# The Schrage coefficient and the limit it sets on an evaporating film

## Problem 1. The flux that strikes the surface

**Lecturer:** A flat liquid surface lies at $z=0$, with its pure vapour in $z>0$. Velocities and net fluxes count as positive away from the liquid. The vapour is an ideal gas of molar mass $M$, temperature $T_v$ and mass density $\rho_v$, so its pressure is $p_v=\rho_vR_sT_v$, where $R_s=R/M$ and $R$ is the molar gas constant. Our premise is that the molecules approaching the surface follow a Maxwell distribution with this density and temperature, drifting at a velocity $u$. Find the mass flux that strikes the surface, to first order in $u$.

### Solution

**Student:** During evaporation the vapour moves away from the liquid. Why should anything strike it?

**Lecturer:** The drift shifts the distribution of the normal velocity $v$, but molecules with $v<0$ remain. With $c=\sqrt{2R_sT_v}$, the mass per unit volume and unit velocity is

$$f(v)=\frac{\rho_v}{\sqrt{\pi}\,c}\exp\left[-\frac{(v-u)^2}{c^2}\right].$$

The incoming flux is the integral of $-vf(v)$ over negative $v$. Define the speed ratio $S=u/c$ and substitute $v=c(S-t)$:

$$j_{\rm in}=\frac{\rho_vc}{\sqrt{\pi}}\int_S^\infty (t-S)\,e^{-t^2}\,dt=J_v\,\Phi(S),$$

where

$$J_v=\frac{\rho_vc}{2\sqrt{\pi}}=\frac{p_v}{\sqrt{2\pi R_sT_v}},\qquad \Phi(S)=e^{-S^2}-\sqrt{\pi}\,S\operatorname{erfc}S. \tag{1}$$

Since $\Phi(0)=1$, $J_v$ is the one-way flux in a vapour at rest. Differentiation gives $\Phi'(S)=-\sqrt{\pi}\operatorname{erfc}S$, so $\Phi=1-\sqrt{\pi}\,S$ to first order, and

$$j_{\rm in}=J_v-\tfrac12\rho_vu. \tag{2}$$

**Student:** The drift carries a mass flux $\rho_vu$. You have lost half of it.

**Lecturer:** The other half belongs to the outgoing molecules. In a complete drifting Maxwell distribution their flux is $J_v\Phi(-S)$, which is $J_v+\tfrac12\rho_vu$ to first order. Outgoing minus incoming is then $\rho_vu$.

## Problem 2. The net rate of evaporation

**Lecturer:** Let a fraction $a$ of the striking molecules condense and the rest be reflected. This accommodation coefficient is a constant with $0<a\le1$. Let the emission depend on the surface temperature $T_i$ and the pressure $p_l$ of the liquid, and be independent of the state of the vapour. Write $p_e$ for the pressure of a vapour at $T_i$ that would be in equilibrium with this liquid. We prescribe $p_v$ and $T_v$, and fix $u$ by the steady mass balance. These premises, with the distribution of Problem 1, define the Schrage model. Find the net mass flux $j$.

### Solution

**Student:** You defined $a$ for condensation. I need a second coefficient for emission.

**Lecturer:** Equilibrium fixes it. Place the liquid under vapour at rest at $T_i$ and $p_e$. By (1), the condensing flux is $aJ_i$, with

$$J_i=\frac{p_e}{\sqrt{2\pi R_sT_i}}.$$

The net flux vanishes in equilibrium, so the emitted flux is $aJ_i$ too. By our premise it keeps that value when the vapour is changed. Reflected molecules carry no net mass across the surface, and therefore

$$j=a\left[J_i-J_v\Phi(S)\right],\qquad j=\rho_vu=2\sqrt{\pi}\,J_vS. \tag{3}$$

**Student:** That is circular. The flux depends on the drift, and the drift is the flux.

**Lecturer:** It is one equation for one unknown. Insert (2) with $\rho_vu=j$:

$$j=a\left(J_i-J_v\right)+\frac a2\,j.$$

Collecting the terms in $j$ gives, to first order in $S$,

$$j=\frac{2a}{2-a}\left(J_i-J_v\right). \tag{4}$$

**Student:** At $a=1$ your prefactor is 2. A liquid cannot lose twice what it emits.

**Lecturer:** The prefactor multiplies the difference $J_i-J_v$. The function $\Phi$ is the integral of a positive quantity, so (3) gives $j<aJ_i$: the net loss is less than the emission. At $a=1$, half of the net flux is the excess of the emission over the return from a vapour at rest. The other half is the amount by which the drift reduces that return.

## Problem 3. The equilibrium pressure of a warmer liquid

**Lecturer:** From now on the vapour is saturated, $p_v=p_{\rm sat}(T_v)$. The liquid has density $\rho_l$, and at its surface

$$T_i=T_v+\Delta T,\qquad p_l=p_v-P.$$

Here $\Delta T$ is the superheat of the surface. The suction $P$ is a given quantity, positive when the liquid pressure is below the vapour pressure. Find $p_e-p_v$ to first order in $\Delta T$ and $P$, in terms of the latent heat per unit mass $h_{fg}$ at $T_v$.

### Solution

**Lecturer:** Two phases at one temperature are in equilibrium with respect to exchange of molecules when their Gibbs energies per unit mass are equal. That equality holds in the saturated state $(T_v,p_v)$. Starting there, each phase changes its Gibbs energy by $dg=-s\,dT+dp/\rho$, where $s$ is its entropy per unit mass. Take the liquid to $(T_i,p_l)$ and the vapour to $(T_i,p_e)$, and equate the changes:

$$-s_v\,\Delta T+\frac{p_e-p_v}{\rho_v}=-s_l\,\Delta T-\frac{P}{\rho_l}.$$

At saturation $s_v-s_l=h_{fg}/T_v$, so

$$p_e-p_v=\frac{\rho_vh_{fg}}{T_v}\,\Delta T-\frac{\rho_v}{\rho_l}\,P. \tag{5}$$

Superheat raises the equilibrium pressure, and suction lowers it.

**Student:** The Clapeyron equation contains $1/\rho_v-1/\rho_l$. Your first term has no $\rho_l$, so you must have dropped the volume of the liquid.

**Lecturer:** That volume is in the second term. Along the saturation curve the liquid pressure rises together with $p_e$, which means $P=-(p_e-p_v)$. Put this into (5) and you get

$$(p_e-p_v)\left(\frac1{\rho_v}-\frac1{\rho_l}\right)=\frac{h_{fg}}{T_v}\,\Delta T,$$

which is the Clapeyron equation. In our problem the liquid pressure is set by $p_v$ and $P$, so heating at fixed $P$ gives the slope $\rho_vh_{fg}/T_v$.

## Problem 4. The interfacial heat transfer coefficient

**Lecturer:** Suppose that all the heat conducted to the surface through the liquid leaves as latent heat, so that the heat flux is $q=jh_{fg}$. Suppose also that $h_{fg}>R_sT_v/2$. Define $h_i$ as the derivative of $q$ with respect to $\Delta T$ at fixed $P$, taken at equilibrium. Find $h_i$ and the linear law for $q$.

### Solution

**Student:** I would put $p_e-p_v$ from (5) over $\sqrt{2\pi R_sT_v}$ and use that in (4).

**Lecturer:** Then you would miss a term of the same order, because the denominator of $J_i$ contains $T_i$. To first order, $T_i^{-1/2}=T_v^{-1/2}\,[1-\Delta T/(2T_v)]$, which gives

$$J_i-J_v=\frac{1}{\sqrt{2\pi R_sT_v}}\left[(p_e-p_v)-\frac{p_v\,\Delta T}{2T_v}\right].$$

Now insert (5) and factor out $\rho_vh_{fg}/T_v$:

$$J_i-J_v=\frac{\rho_vh_{fg}}{T_v}\,\frac{B\,(\Delta T-\Delta T_0)}{\sqrt{2\pi R_sT_v}},$$

with

$$B=1-\frac{p_v}{2\rho_vh_{fg}}=1-\frac{R_sT_v}{2h_{fg}},\qquad \Delta T_0=\frac{T_vP}{\rho_lh_{fg}B}. \tag{6}$$

Our condition on $h_{fg}$ puts $B$ between 0 and 1. Multiply by the prefactor in (4) and by $h_{fg}$, and restore $R_s=R/M$:

$$q=h_i\,(\Delta T-\Delta T_0), \tag{7}$$

$$\boxed{h_i=\frac{2a}{2-a}\,\frac{\rho_vh_{fg}^2}{T_v}\sqrt{\frac{M}{2\pi RT_v}}\left[1-\frac{p_v}{2\rho_vh_{fg}}\right]} \tag{8}$$

This is the Schrage coefficient. It holds for a pure, ideal, saturated vapour under the premises of Problem 2, and (7) is of first order in $S$, $\Delta T/T_v$ and $(p_e-p_v)/p_v$. Without suction, $q=h_i(T_i-T_v)$. With suction, evaporation starts when the superheat exceeds $\Delta T_0$.

**Student:** Each kilogram takes up the latent heat once. Why is it squared?

**Lecturer:** One factor converts mass flux into heat flux. The other comes from (5), where the latent heat sets how fast the equilibrium pressure rises with temperature.

**Student:** I also doubt the minus sign in the bracket. Hotter molecules are faster, so they should add to the flux.

**Lecturer:** The rise in pressure is already counted in the leading 1. The second term is the effect of temperature at fixed pressure. There the speed grows as $T^{1/2}$ while the density falls as $T^{-1}$, so their product, the one-way flux, falls as $T^{-1/2}$.

## Problem 5. The conductance of a thin film

**Lecturer:** A liquid film of uniform thickness $\delta$ covers a wall at temperature $T_w>T_v$. Heat crosses it by steady conduction, following Fourier's law with a constant conductivity $k$. The liquid at the wall has the temperature $T_w$, and the free surface obeys (7), with $h_i$ independent of $\delta$. Find the conductance per unit area and its upper bound.

### Solution

**Student:** The conductance is $k/\delta$. I can make it as large as I like by thinning the film.

**Lecturer:** That conductance connects the wall to the surface, and the surface needs a superheat of its own to evaporate. The same flux passes through both steps:

$$T_w-T_i=\frac{\delta}{k}\,q,\qquad T_i-T_v-\Delta T_0=\frac{q}{h_i}.$$

Adding them eliminates $T_i$:

$$q=U\,(T_w-T_v-\Delta T_0),\qquad U=\frac{1}{\delta/k+1/h_i}=\frac{h_i}{1+\delta/\ell}, \tag{9}$$

where $\ell=k/h_i$ is the thickness of liquid that has the same resistance as the interface. For every positive thickness $U<h_i$, and $U$ tends to $h_i$ as $\delta\to0$. At $\delta=\ell$ you already have $U=h_i/2$, so further thinning can at most double the conductance.

**Student:** The suction could change as the film thins. Might that take me past your limit?

**Lecturer:** Let $P$ depend on $\delta$ in any way that keeps it non-negative and within the linear range. Then (6) gives $\Delta T_0\ge0$, and

$$\frac{q}{T_w-T_v}=U\left(1-\frac{\Delta T_0}{T_w-T_v}\right)\le U<h_i.$$

Suction lowers the flux, and it stops the evaporation when $\Delta T_0$ reaches $T_w-T_v$. The interface therefore caps the conductance of the film at $h_i$. The prefactor $2a/(2-a)$ has the positive derivative $4/(2-a)^2$, so the cap is highest at $a=1$.

## Problem 6. A film that tapers to a contact line

**Lecturer:** Model the edge of a meniscus as a straight wedge of liquid. The isothermal wall and the free surface meet at an angle $\theta$, measured in radians. Let $x$ be the distance from the contact line along either face, with $0\le x\le L$. Assume a uniform suction, and assume that each strip $dx$ conducts independently along the circular arc of length $\theta x$ that joins the two faces. Find the conductance $G$ per unit length of contact line, defined so that the heat flow per unit length is $G\,(T_w-T_v-\Delta T_0)$. Find also the distance from the contact line within which half of this heat passes.

### Solution

**Student:** If the wedge is mostly thicker than $\ell$, I would leave the interface out and integrate $k/(\theta x)$.

**Lecturer:** That integral diverges logarithmically at $x=0$. Next to the contact line the wedge is thinner than $\ell$, and there the interface sets the flux. Use (9) with $\delta=\theta x$:

$$G=\int_0^L\frac{h_i\,dx}{1+\theta x/\ell}=\frac{k}{\theta}\ln(1+\Lambda),\qquad \Lambda=\frac{\theta L}{\ell}=\frac{\theta Lh_i}{k}. \tag{10}$$

The number $\Lambda$ is the ratio of the conduction resistance to the interfacial resistance at the thick end.

**Student:** Now there is a $\theta$ in the denominator. A smaller angle gives me unlimited conductance after all.

**Lecturer:** The logarithm shrinks with the angle too. Substitute $k/\theta=h_iL/\Lambda$:

$$G=\eta\,h_iL,\qquad \eta=\frac{\ln(1+\Lambda)}{\Lambda}. \tag{11}$$

For positive $\Lambda$ we have $\ln(1+\Lambda)<\Lambda$, so $\eta<1$. As $\theta\to0$ at fixed $L$, $\eta$ tends to 1 and $G$ tends to $h_iL$. Thinning the wedge can thus gain at most a factor $1/\eta$.

For the second question, stop the integral in (10) at $x_{1/2}$ and require $\ln(1+\theta x_{1/2}/\ell)=\tfrac12\ln(1+\Lambda)$. The solution is

$$x_{1/2}=\frac{L}{1+\sqrt{1+\Lambda}}. \tag{12}$$

It tends to $L/2$ for small $\Lambda$, where the evaporation is uniform. As $\Lambda$ grows, the heat flow crowds towards the contact line.

## Problem 7. Methanol at 60 °C on a micropillar wick

**Lecturer:** A wick cools a chip by evaporating into saturated vapour at 60 °C, so $T_v$ = 333.15 K. We represent methanol by a model fluid with its molecular mass, 32.04 amu. The other properties are assumed round values: $p_v$ = 85 kPa, $h_{fg}$ = 1100 kJ/kg, $\rho_l$ = 750 kg/m³ and $k$ = 0.2 W/(m K). For the accommodation coefficient we assume in turn 1, 0.1 and 0.01. All results below belong to this model.

The wick is an assumed square array of pillars with diameter $d$ = 10 µm and pitch $w$ = 20 µm. Each pillar is isothermal at $T_w$ and carries a collar of liquid where the meniscus meets it. We treat the collar as the wedge of Problem 6, unrolled to a length $\pi d$, with assumed values $\theta$ = 0.3 rad, $L$ = 1 µm and $P$ = 2 kPa.

Find $h_i$, the conductance $H$ of the collars per unit area of chip, and its cap. Find the heat flux $q_c$ that the collars remove per unit area of chip at $T_w-T_v$ = 1 K, and check the linearisation at that superheat.

### Solution

**Lecturer:** The molecular mass gives $R_s$ = 259.5 J/(kg K), and the ideal gas law gives $\rho_v$ = 0.983 kg/m³. From (6), $B$ = 0.961 and $\Delta T_0$ = 8.4 × 10⁻⁴ K. By (8), $h_i$ is $2a/(2-a)$ times 4.65 MW/(m² K).

Each cell of area $w^2$ contains one contact line of length $\pi d$. Equations (10) and (11) then give

$$H=\frac{\pi d}{w^2}\,G=\eta\,H_{\max},\qquad H_{\max}=\frac{\pi dL}{w^2}\,h_i,$$

$$q_c=H\,(T_w-T_v-\Delta T_0).$$

The ratio $\pi dL/w^2$ of collar surface to chip area is 0.0785, and the three cases come out as follows.

| Quantity | $a$ = 1 | $a$ = 0.1 | $a$ = 0.01 |
|---|---|---|---|
| $h_i$ in MW/(m² K) | 9.31 | 0.490 | 0.0468 |
| $\ell$ in µm | 0.0215 | 0.408 | 4.28 |
| $\Lambda$ | 14.0 | 0.735 | 0.0702 |
| $\eta$ | 0.194 | 0.750 | 0.966 |
| $x_{1/2}$ in µm | 0.205 | 0.432 | 0.492 |
| $H_{\max}$ in kW/(m² K) | 731 | 38.5 | 3.67 |
| $H$ in kW/(m² K) | 142 | 28.8 | 3.55 |
| $q_c$ in W/cm² | 14.2 | 2.88 | 0.355 |

**Student:** At the contact line the film has no thickness, so the surface takes the whole superheat. Why should I trust a linear law there?

**Lecturer:** Solve (3) without linearising it, for $T_i=T_w$ and $P=0$, and compare. At fixed liquid pressure, the argument of Problem 3 applied at each temperature gives $dp_e/dT_i=p_eh_{fg}/(R_sT_i^2)$. With $h_{fg}$ held constant this integrates to an exponential, and

$$\frac{J_i}{J_v}=\sqrt{\frac{T_v}{T_i}}\,\exp\left[\frac{h_{fg}}{R_s}\left(\frac1{T_v}-\frac1{T_i}\right)\right].$$

Equation (3) becomes

$$2\sqrt{\pi}\,S=a\left[\frac{J_i}{J_v}-\Phi(S)\right].$$

The right side has the slope $a\sqrt{\pi}\operatorname{erfc}S$, which is less than the slope $2\sqrt{\pi}$ of the left side, so the root is unique. For $a$ = 1 it is $S$ = 0.0208, and the flux exceeds that of (7) by 0.36 percent. For the other two values of $a$ the excess is 1.5 and 1.5 percent. In all three cases the linear law is within 2 percent of the nonlinear one at this superheat.

**Student:** Then one entry still looks wrong. Going from $a$ = 1 to $a$ = 0.1 divides $h_i$ by 19, but it divides $H$ by just 4.91.

**Lecturer:** For $a$ = 1 we have $\Lambda>2$. The liquid resists more than the interface where $x>L/\Lambda$, which is then most of the collar, and $h_i$ enters $H$ through the logarithm in (10). Thinning the wedge at fixed $L$ could raise $H$ by a factor of up to 5.16 in that case. For the other two values $\Lambda<1$, so the interface is the larger resistance everywhere in the collar, and the possible gains shrink to factors of 1.33 and 1.03.

Within the linear law (7), even with $a=1$, a film of this model fluid at 60 °C cannot have a conductance above $h_i$ = 9.31 MW/(m² K). On this wick, the same linear law caps the conductance of the collars at 731 kW/(m² K) per unit area of chip, however thin they are made.

Equation (11) tells us how close the collars come to this cap: the plot shows $H=\eta H_{\max}$ and $H_{\max}$ against $a$ for our wick at 60 °C and $L$ = 1 µm, with the assumed $\theta$ = 0.3 rad and with thinner wedges of 0.1 and 0.03 rad. At small $a$ the interface is the larger resistance, so all three curves lie close to the cap and thinning gains almost nothing. As $a$ grows, conduction through the liquid pulls $H$ further below $H_{\max}$, and a thinner wedge follows the cap longer but never reaches it.

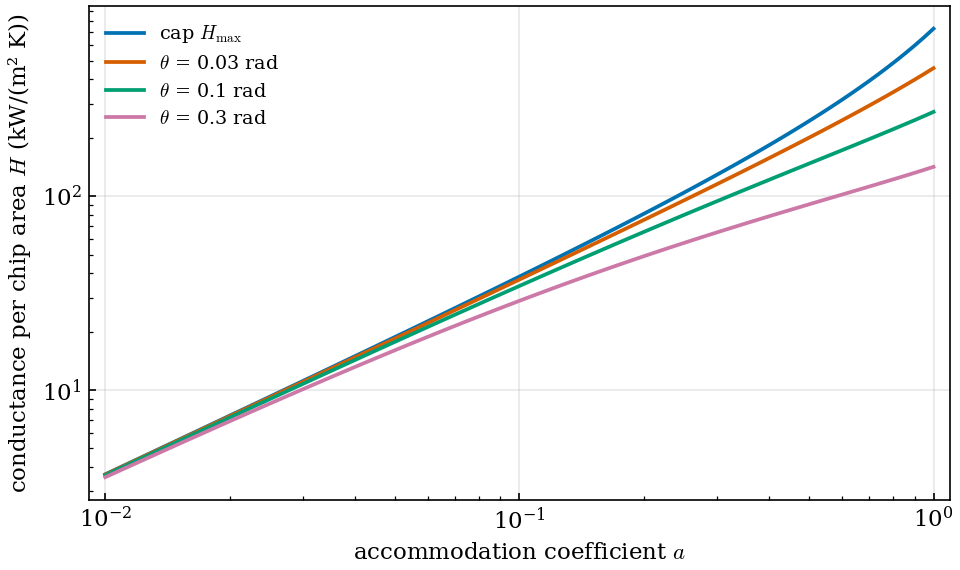

